# A linear pair energy: wrong for $d^n$, right for $p^n$

**The attempt in section 2 is wrong, and so is its result (W3).** It carries a three-constant form of the pair energy from the $p$ shell into the $d$ shell. I follow it to its wrong answer, find the faulty line, and then derive the closed formula for all $p^n$ terms together with the correction that $d^n$ requires.

## 1. Premises and tools

I take $n$ equivalent electrons of orbital angular momentum $l$ outside closed shells. They share one normalised radial function $P(r)$, the same for every term of the configuration. The Hamiltonian is nonrelativistic, without spin–orbit coupling, and I treat the Coulomb repulsion to first order within the configuration. The one-electron energies and the closed shells shift all its terms equally, so I drop them. A term energy $E$ is then an eigenvalue of $H=\sum_{i<j}V_{ij}$, with $V_{ij}=e^2/(4\pi\varepsilon_0 r_{ij})$. Angular momenta are in units of $\hbar$, and the phases are those of Condon and Shortley.

The Slater integrals are

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty \frac{r_<^k}{r_>^{k+1}}\,P^2(r_1)P^2(r_2)\,dr_1\,dr_2 ,\tag{1}$$

where $r_<$ and $r_>$ are the smaller and the larger radius. The integrand is nonnegative and falls with $k$, so $F^2>F^4>0$. The multipole expansion of $V$ gives

$$\langle m_1m_2|V|m_3m_4\rangle=\delta_{m_1+m_2,\,m_3+m_4}\sum_{k=0,2,\dots,2l}c^k(m_1,m_3)\,c^k(m_4,m_2)\,F^k ,\tag{2}$$

$$c^k(m,m')=(-1)^m(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m&m-m'&m'\end{pmatrix}.$$

I write a determinant as the ordered list of its $m$ values, with spin up before a semicolon and spin down after it. Its diagonal energy is a sum over pairs. A pair of opposite spins contributes $J(m,m')=\langle mm'|V|mm'\rangle$, and a pair of parallel spins contributes $J-K$, with $K(m,m')=\langle mm'|V|m'm\rangle$. Both integrals are unchanged when $m$ and $m'$ are swapped or both reversed in sign. Since $H$ commutes with $\mathbf L$ and $\mathbf S$, its trace over the determinants of given $M_L,M_S$ is the sum of the energies of all terms with $L\ge|M_L|$ and $S\ge|M_S|$. This is Slater's diagonal sum rule.

For one pair I use the operators $x=\mathbf l_1\cdot\mathbf l_2$ and $y=\mathbf s_1\cdot\mathbf s_2$. On a two-electron term their values are

$$x=\tfrac12L(L+1)-l(l+1),\qquad y=\tfrac12S(S+1)-\tfrac34 .\tag{3}$$

Antisymmetry allows singlets with even $L$ and triplets with odd $L$. For $n$ electrons, squaring $\mathbf L=\sum_i\mathbf l_i$ and $\mathbf S=\sum_i\mathbf s_i$ gives

$$\sum_{i<j}x_{ij}=\tfrac12\left[L(L+1)-n\,l(l+1)\right],\qquad \sum_{i<j}y_{ij}=\tfrac12\left[S(S+1)-\tfrac34n\right].\tag{4}$$

In the $d$ shell I use Racah's parameters $A=F^0-F^4/9$, $B=(9F^2-5F^4)/441$ and $C=5F^4/63$. Because $F^2>F^4>0$, both $B$ and $C$ are positive. Equation (2) with $l=2$ gives this table.

| $m,m'$ | $J$ | $K$ |
|---|---|---|
| $2,2$ | $A+4B+2C$ | – |
| $2,1$ | $A-2B+C$ | $6B+C$ |
| $2,0$ | $A-4B+C$ | $4B+C$ |
| $2,-1$ | $A-2B+C$ | $C$ |
| $2,-2$ | $A+4B+2C$ | $2C$ |
| $1,1$ | $A+B+2C$ | – |
| $1,0$ | $A+2B+C$ | $B+C$ |
| $1,-1$ | $A+B+2C$ | $6B+2C$ |
| $0,0$ | $A+4B+3C$ | – |

## 2. The attempt (wrong)

I want one formula for all terms of $d^n$. The pair energy is a scalar under orbital and spin rotations, and so are $x$ and $y$. A linear combination of $1$, $x$ and $y$ represents it in the $p$ shell, so I write the same form for two $d$ electrons:

$$V=\alpha+\beta\,x+\gamma\,y .\tag{W1}$$

Three constants call for three term energies. The determinant $(2;2)$ is alone in its block of $M_L,M_S$ and belongs to $^1G$. The determinant $(2,1;)$ is alone in its block and belongs to $^3F$. The block $M_L=1$, $M_S=1$ consists of $(2,-1;)$ and $(1,0;)$, and its trace $2{\mathit A}-B$ is the sum of $^3F$ and $^3P$. Hence

$$E(^1G)=A+4B+2C,\qquad E(^3F)=A-8B,\qquad E(^3P)=A+7B .$$

By (3), these terms have $(x,y)=(4,-\tfrac34)$, $(0,\tfrac14)$ and $(-5,\tfrac14)$. The two triplets fix $\beta$, and the singlet then fixes $\gamma$ and $\alpha$:

$$\alpha=A-2B+\tfrac12C,\qquad \beta=-3B,\qquad \gamma=-24B-2C .\tag{W2}$$

Summing over pairs with (4), I reach the wrong answer

$$E_{\rm W}=\tfrac12n(n-1)\left(A-2B+\tfrac12C\right)-\tfrac32B\left[L(L+1)-6n\right]-(12B+C)\left[S(S+1)-\tfrac34n\right].\tag{W3}$$

I try it on three terms that did not enter the fit. The determinants $(2,1,0;)$, $(2,1,0,-1;)$ and $(2,1,0,-1,-2;)$ are each alone in their blocks, and the table gives

$$E(d^3\,{}^4F)=3{\mathit A}-15B,\qquad E(d^4\,{}^5D)=6{\mathit A}-21B,\qquad E(d^5\,{}^6S)=10{\mathit A}-35B .$$

Formula (W3) reproduces all three. I conclude, wrongly, that it covers every term of $d^n$, and that at fixed spin the energy of a $d^n$ term falls as $L$ rises.

## 3. The symptom

### A trace fails in $d^2$

The block $M_L=2$, $M_S=0$ consists of $(2;0)$, $(1;1)$ and $(0;2)$. Its trace is

$$2J(2,0)+J(1,1)=3{\mathit A}-7B+4C ,$$

and it must equal the sum of the energies of $^1G$, $^3F$ and $^1D$. Formula (W3) gives $E_{\rm W}(^1D)=A+25B+2C$, which makes that sum $3{\mathit A}+21B+4C$. The sum rule is violated by $28B$, which is positive for any radial function.

I can read the correct $^1D$ energy from this trace. The block $M_L=M_S=0$, with trace $2J(2,-2)+2J(1,-1)+J(0,0)=5{\mathit A}+14B+11C$, contains all five terms and then supplies $^1S$:

$$E(^1D)=A-3B+2C,\qquad E(^1S)=A+14B+7C .\tag{5}$$

So $^1D$ lies $7B$ below $^1G$, whereas (W3) puts it $21B$ above. For $^1S$, (W3) gives $A+34B+2C$, an error of $20B-5C$.

### Two terms of $d^3$ are not separated

For three electrons with $M_S=\tfrac12$ there are four determinants with $M_L=3$ and six with $M_L=2$, so two terms have $L=2$. With $M_S=\tfrac32$ there is one determinant for each of these $M_L$, so neither term is a quartet. Thus $d^3$ contains $^2D$ twice, and (W3) assigns both the energy $3{\mathit A}+30B+3C$.

To test this degeneracy I order the six determinants as

$$(2,1;-1),\quad(2,0;0),\quad(2,-1;1),\quad(1,0;1),\quad(2,-2;2),\quad(1,-1;2).$$

The Slater–Condon rules and (2) give the matrix of $H-3{\mathit A}$:

$$\begin{pmatrix}
-9B+3C&-B-C&6B+2C&-2\sqrt6B&-C&-C\\
-B-C&-8B+4C&-B-C&\sqrt6B&4B+C&0\\
6B+2C&-B-C&-3B+3C&-3\sqrt6B&-6B-C&6B+C\\
-2\sqrt6B&\sqrt6B&-3\sqrt6B&4B+3C&0&-\sqrt6B\\
-C&4B+C&-6B-C&0&12B+4C&-6B\\
-C&0&6B+C&-\sqrt6B&-6B&-9B+2C
\end{pmatrix}.$$

The $^2D$ states are the combinations annihilated by $L_+$ and $S_+$. An orthonormal pair of them is

$$u=\tfrac12(-1,1,-1,0,1,0),\qquad w=\tfrac1{\sqrt{84}}\,(3,-3,-1,2\sqrt6,5,-4).$$

In this basis

$$H=\begin{pmatrix}3{\mathit A}+7B+7C&3\sqrt{21}\,B\\3\sqrt{21}\,B&3{\mathit A}+3B+3C\end{pmatrix},\tag{6}$$

with eigenvalues

$$E_\pm(^2D)=3{\mathit A}+5B+5C\pm\sqrt{4(B+C)^2+189B^2}.\tag{7}$$

The root is positive, so two terms with the same $n$, $L$ and $S$ have different energies. No formula in these three quantum numbers, linear or otherwise, can give all terms of $d^n$.

## 4. The faulty line

The fault is in (W1); the fit (W2) and the summation (W3) follow correctly from it. Rotational invariance says that $V$ takes a single value on each two-electron term. It does not say that these values depend linearly on $x$ and $y$. The configuration $l^2$ has $2l+1$ terms, one for each $L$ from $0$ to $2l$, so an operator identity for $V$ has to meet $2l+1$ conditions. Three constants match the three conditions of the $p$ shell. The $d$ shell imposes five, and I imposed three of them and assumed the other two.

A different choice of fitted terms cannot help. The singlets $^1S$, $^1D$ and $^1G$ share one value of $y$ and have $x=-6$, $-3$ and $4$. Form (W1) would therefore require

$$-3\beta=E(^1S)-E(^1D)=17B+5C,\qquad -7\beta=E(^1D)-E(^1G)=-7B .$$

The first equation makes $\beta$ negative and the second makes it positive.

My three checks could not detect this. In a state with $S=n/2$ the spin function is symmetric, so every pair is a triplet. Such a state samples the pair energies of $^3F$ and $^3P$ and no others, and I had fitted both.

## 5. The mended derivation

### The $p$ shell

I start again and impose every condition. For $l=1$ I define $F_0=F^0$ and $F_2=F^2/25$. Equation (2) gives

$$J(1,\pm1)=F_0+F_2,\qquad J(1,0)=F_0-2F_2,\qquad J(0,0)=F_0+4F_2,$$

$$K(1,0)=3F_2,\qquad K(1,-1)=6F_2 .$$

The allowed pair terms are $^1D$, $^3P$ and $^1S$, whose $5+9+1$ states exhaust the 15 determinants of $p^2$. The determinant $(1;1)$ gives $^1D$, and $(1,0;)$ gives $^3P$. The block of $(1;-1)$, $(0;0)$ and $(-1;1)$ has trace $3F_0+6F_2$ and contains all three terms. Hence

$$E(^1D)=F_0+F_2,\qquad E(^3P)=F_0-5F_2,\qquad E(^1S)=F_0+10F_2 .\tag{8}$$

By (3), the values of $(x,y)$ are $(1,-\tfrac34)$, $(-1,\tfrac14)$ and $(-2,-\tfrac34)$, in the same order. Writing $V=F_0+F_2(\alpha'+\beta'x+\gamma'y)$, I need

$$\alpha'+\beta'-\tfrac34\gamma'=1,\qquad \alpha'-\beta'+\tfrac14\gamma'=-5,\qquad \alpha'-2\beta'-\tfrac34\gamma'=10 .$$

The first and third equations give $\beta'=-3$. The first two then give $\gamma'=-12$ and $\alpha'=-5$, so

$$V=F_0-F_2\left(5+3\,\mathbf l_1\cdot\mathbf l_2+12\,\mathbf s_1\cdot\mathbf s_2\right).\tag{9}$$

The two sides agree on a complete basis of antisymmetric pair states, so (9) is an operator identity on that space. An antisymmetric state of $n$ electrons is antisymmetric in each pair, and I may therefore use (9) for every $V_{ij}$. With (4), the coefficient of $F_2$ becomes

$$-\tfrac52n(n-1)-\tfrac32\left[L(L+1)-2n\right]-6\left[S(S+1)-\tfrac34n\right].$$

The parts that depend on $n$ add up to $-\tfrac52n(n-1)+3n+\tfrac92n=\tfrac52n(4-n)$. The result is

$$\boxed{E(p^n,L,S)=\tfrac12n(n-1)F_0+F_2\left[\tfrac52n(4-n)-\tfrac32L(L+1)-6S(S+1)\right]}\tag{10}$$

It holds for $l=1$ and $0\le n\le6$ under the premises of section 1. Counting determinants by $M_L$ and $M_S$ gives the terms of each configuration, and (10) gives their energies.

| Configuration | Coefficient of $F_0$ | Terms | Coefficients of $F_2$ |
|---|---|---|---|
| $p^1$ | $0$ | $^2P$ | $0$ |
| $p^2$ | $1$ | $^3P,\ ^1D,\ ^1S$ | $-5,\ 1,\ 10$ |
| $p^3$ | $3$ | $^4S,\ ^2D,\ ^2P$ | $-15,\ -6,\ 0$ |
| $p^4$ | $6$ | $^3P,\ ^1D,\ ^1S$ | $-15,\ -9,\ 0$ |
| $p^5$ | $10$ | $^2P$ | $-20$ |
| $p^6$ | $15$ | $^1S$ | $-30$ |

This time I check states that contain singlet pairs. In $p^3$ the determinant $(1,0;1)$ belongs to $^2D$ and has the energy $3F_0-6F_2$. The block of $(1,0;0)$ and $(1,-1;1)$ has trace $6F_0-6F_2$, which leaves $3F_0$ for $^2P$. Both agree with (10).

Hund's first two rules for the $p$ shell follow from $F_2>0$. At fixed $n$ and $S$, the energy (10) falls as $L$ rises. This is the second rule, and it puts $^1D$ below $^1S$ and $^2D$ below $^2P$. For the first rule I must compare the term of highest spin with the lowest of the others, because raising $S$ here lowers $L$. From $^1D$ to $^3P$ the spin part changes by $-12F_2$ and the orbital part by $+6F_2$. From $^2D$ to $^4S$ the changes are $-18F_2$ and $+9F_2$. The spin part prevails in both cases, so the term of highest spin is the lowest.

### The $d$ shell

To meet all five conditions I subtract the two errors found in section 3:

$$V=\alpha+\beta x+\gamma y-28B\,\Pi_D-(20B-5C)\,\Pi_S .\tag{11}$$

Here $\alpha,\beta,\gamma$ are those of (W2), and $\Pi_D$ and $\Pi_S$ project a pair onto $^1D$ and $^1S$. Since $x$ takes the distinct values $-6,-5,-3,0,4$ for $L=0,\dots,4$, Lagrange interpolation gives

$$\Pi_D=\frac{(x+6)(x+5)\,x\,(x-4)}{126},\qquad \Pi_S=\frac{(x+5)(x+3)\,x\,(x-4)}{180}.$$

The pair energy is still a polynomial in $x$ and $y$, but it now contains powers of $x$ that (4) does not sum. With $N_D$ and $N_S$ the sums of these projectors over all pairs,

$$H=E_{\rm W}-28B\,N_D-(20B-5C)\,N_S .\tag{12}$$

Both sums annihilate states with $S=n/2$, so (W3) is correct for those terms. For any other term that occurs once, I obtain the energy from diagonal sums. For a repeated term I diagonalise a matrix such as (6).

## 6. The size of the error from Al to Cl

I model Al, Si, P, S and Cl as $n=1,\dots,5$ electrons outside a closed $1s^22s^22p^63s^2$ core. I consider the configuration $3p^n$ and the excited configuration in which all $n$ electrons occupy $3d$. For the radial functions I assume hydrogenic forms with effective charges $\zeta_p$ = 3 + 0.5 $n$ and $\zeta_d$ = 1 + 0.5 $n$. These charges are assumed parameters, and the energies below belong to this model.

With $z=2\zeta r/(3a_0)$ and $a_0$ the Bohr radius, the normalised radial densities are

$$\rho_{3p}(z)=\frac{z^4(4-z)^2e^{-z}}{144},\qquad \rho_{3d}(z)=\frac{z^6e^{-z}}{720}.$$

Putting $t=r_</r_>$ in (1), with $E_h$ the Hartree energy, I get

$$F^k=\tfrac43\,\zeta E_h\int_0^1dt\;t^k\int_0^\infty dz\;\rho(z)\,\rho(tz).\tag{13}$$

Per unit effective charge this gives $F_2$ = 39.2 meV for $3p$, and $B$ = 16.1 meV and $C$ = 64.0 meV for $3d$. The ratio $C/B$ = 3.98 is independent of the charge.

In $3p^n$ the linear form is the identity (9), so it causes no error. Al and Cl each have the single term $^2P$. For the other three atoms, (10) gives the following intervals above the lowest term.

| Atom | $\zeta_p$ | Lowest term | Middle term (eV) | Highest term (eV) |
|---|---|---|---|---|
| Si | 4.0 | $^3P$ | $^1D$: 0.940 | $^1S$: 2.35 |
| P | 4.5 | $^4S$ | $^2D$: 1.59 | $^2P$: 2.64 |
| S | 5.0 | $^3P$ | $^1D$: 1.18 | $^1S$: 2.94 |

In $3d^n$, Al has no pair, and (W3) correctly gives zero. For each of the other atoms I take one term whose spin is one unit below the maximum.

- For Si I take $^1D$ from (5).
- For P, the determinant $(2,1;2)$ gives $E(^2H)=3{\mathit A}-6B+3C$. The block of $(2,1;1)$ and $(2,0;2)$ has trace $6{\mathit A}-17B+6C$, which leaves $E(^2G)=3{\mathit A}-11B+3C$. Formula (W3) gives $3{\mathit A}+9B+3C$.
- For S, the determinant $(2,1,0;2)$ gives $E(^3H)=6{\mathit A}-17B+4C$. Formula (W3) gives $6{\mathit A}-9B+4C$.
- For Cl, the determinant $(2,1,0,-1;2)$ gives $E(^4G)=10{\mathit A}-25B+5C$. Formula (W3) gives $10{\mathit A}-5B+5C$.

I measure each term from the high-spin term of section 2, on which (W3) makes no error. The last column is the error divided by the correct interval, and it does not depend on $\zeta_d$.

| Atom | $\zeta_d$ | Interval | Correct value (eV) | Error of (W3) (eV) | Relative error (%) |
|---|---|---|---|---|---|
| Si | 2.0 | $^1D-{}^3F$ | $5B+2C$ = 0.417 | $28B$ = 0.901 | 216 |
| P | 2.5 | $^2G-{}^4F$ | $4B+3C$ = 0.641 | $20B$ = 0.804 | 126 |
| S | 3.0 | $^3H-{}^5D$ | $4B+4C$ = 0.961 | $8B$ = 0.386 | 40.2 |
| Cl | 3.5 | $^4G-{}^6S$ | $10B+5C$ = 1.68 | $20B$ = 1.13 | 66.9 |

All four intervals come out too large, and for Si and P the error exceeds the interval itself. The error on the $^1S$ term of Si $3d^2$ is $5(4B-C)$ = 3.66 meV. It is less than a hundredth of the error on $^1D$, because $C/B$ lies close to 4 for this radial function.

I compare the linear form (W1) with the five correct term energies of Si $3d^2$ by plotting $E-A$ against $x$ at $\zeta_d$ = 2.0. The triplet line passes through $^3P$ and $^3F$ and the singlet line through $^1G$ because I fitted them there, and the singlet line also nearly meets $^1S$. The $^1D$ term at $x=-3$ lies 0.901 eV below that line and is the lowest of the three singlets, so no straight line can pass through them all.

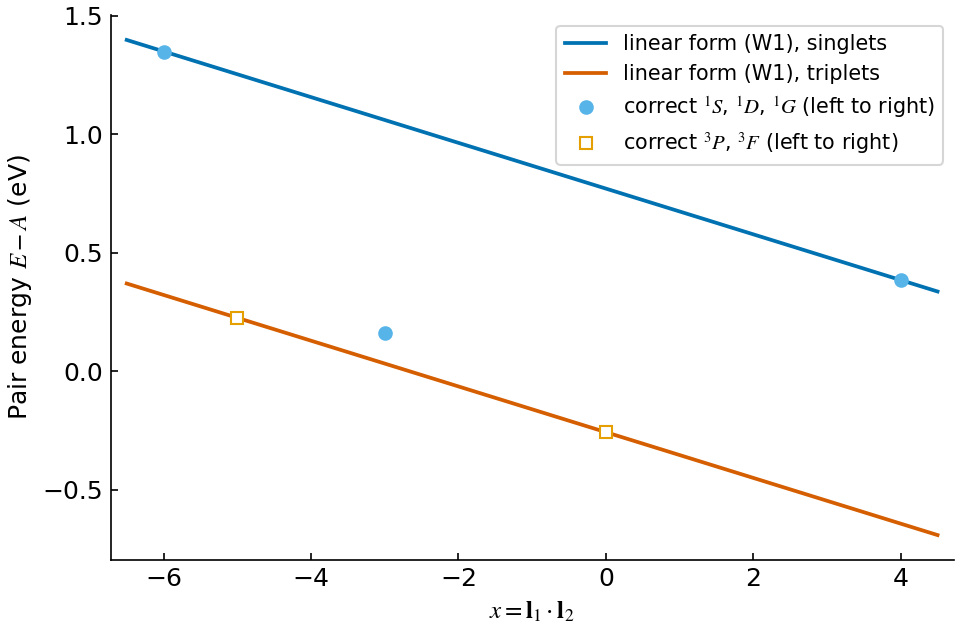

In P $3d^3$, equation (7) separates the two $^2D$ terms by 1.37 eV. Formula (W3) merges them into one level, which lies 2.90 meV above the upper term and 1.37 eV above the lower one.